The slope of a miniband-width plot holds a quantity with no axis of its own: the mass with which electrons tunnel through the barrier. Here an sp³s* tight-binding model, without strain or spin–orbit coupling, keeps the well A at 16 monolayers and thickens the barrier B.

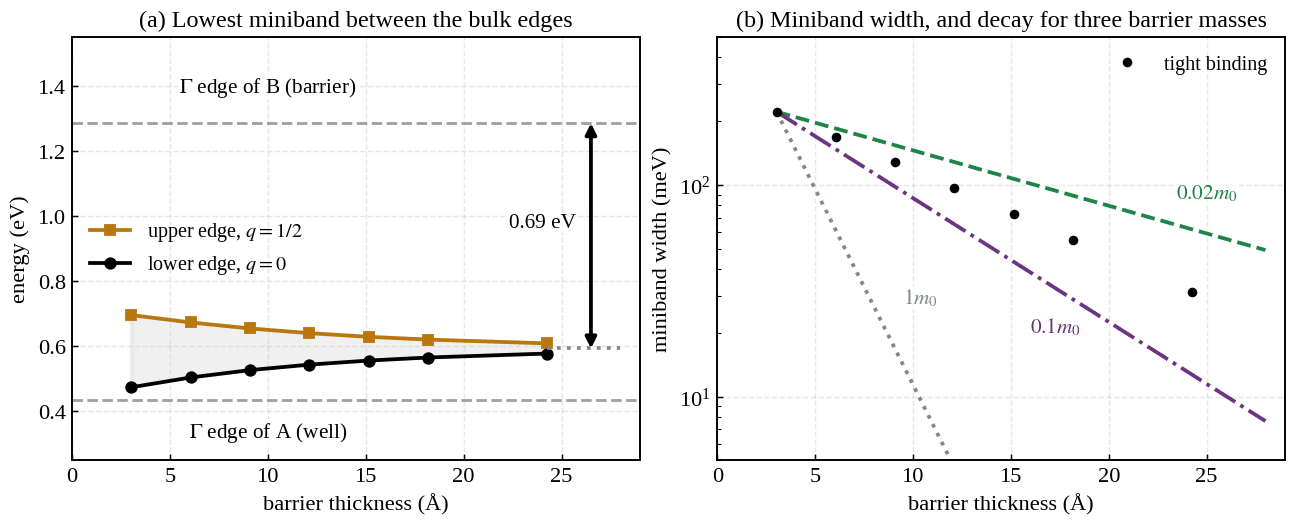

1. **Check that one decay constant will do.** In (a), follow the midpoint between the orange and black edges. It hardly moves, so the barrier height $V-E$ stays near the marked 0.69 eV.

2. **Use the guide lines as a scale.** In (b), each line falls as $e^{-\kappa d}$, with $d$ the barrier thickness and $\kappa=\sqrt{2m(V-E)}/\hbar$. At a given thickness, the vertical drop from the shared starting point therefore scales as $\sqrt{m}$.

3. **Measure two drops with a ruler.** At the thickness of the last dot, measure from the starting level down to the dot, then down to the purple line. The tunnelling mass is

$$m = 0.1\,m_0\left(\frac{\text{drop to dot}}{\text{drop to purple}}\right)^2 .$$

You should land just below $0.05\,m_0$.

Keep this mass tied to its energy. Deep in B's gap, coupling to the valence band makes $\kappa$ smaller than a parabolic band would give, so the conduction-edge mass of B should be heavier.

Cost: a run of the calculation behind this took 0.51 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
